# Which terrace widths allow a simple formula?

An atom landing on a growing crystal wanders over a flat terrace until it meets a step. An extra energy barrier $E$ at the descending edge turns many atoms back, so on average they move towards the ascending step. Let one atom land on each of the terrace's $l$ sites in turn. The sum of their average uphill displacements is $S$. In a one-dimensional random-walk model,

$$S=\frac{l-1}{2}\cdot\frac{l\,\ell}{l+\ell}.$$

The barrier length $\ell$ expresses the barrier as extra sites added to the terrace, the dashed boxes in (a). It depends only on $E$ and temperature.

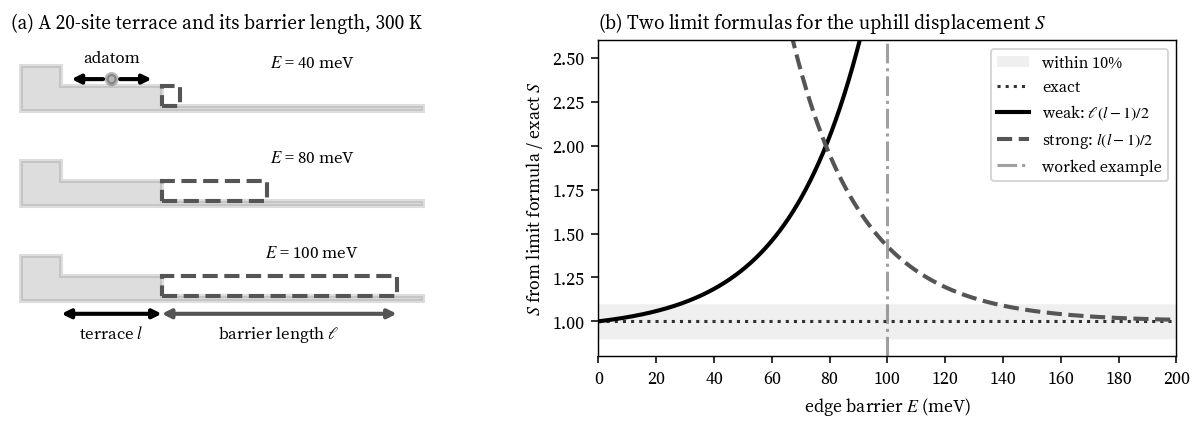

The second fraction has the form of two resistors in parallel: the smaller length dominates. Keeping only $\ell$ gives the weak-barrier formula, and keeping only $l$ gives the strong-barrier one. Both overestimate $S$, by the factors

$$\text{weak: }1+\frac{\ell}{l},\qquad \text{strong: }1+\frac{l}{\ell}.$$

**For 20 sites, which barriers are safe?** In (b), the solid curve leaves the top of the grey band at about 28 meV, and the dashed curve enters it at about 137 meV, each readable to a few meV. Below the first value the weak formula is good to 10%; above the second, the strong one is. Between them, use the full expression.

**For 100 meV, which terraces are safe?** The figure draws only one terrace width, but one reading is enough to find out. Where the dashed curve meets the vertical line, the ratio is $1.43\pm0.02$. Therefore

$$\frac{l}{\ell}=0.43\pm0.02,\qquad \ell=\frac{20}{0.43}\approx47\text{ sites},$$

with a reading range of 44 to 49. This $\ell$ stays the same when the terrace width changes, so the 10% limits follow:

- **Strong formula:** $l\le\ell/10$, or 4.4 to 4.9 sites. In whole sites, the terrace may have at most 4.
- **Weak formula:** $l\ge10\,\ell$, or about 440 to 490 sites. This end also requires atoms to reach a step before they meet one another, which becomes harder on wide terraces.

The same barrier can thus count as strong or weak, depending on the terrace. Between the two regimes lies a hundredfold range of widths, because one length must be ten times the other in either direction.

At the crossing in (b), both formulas overestimate $S$ by the same factor. Read its height and subtract 1 to get $\ell/l$ for the 20-site terrace there, then compare your result with the 80 meV drawing in (a), which lies close to the crossing.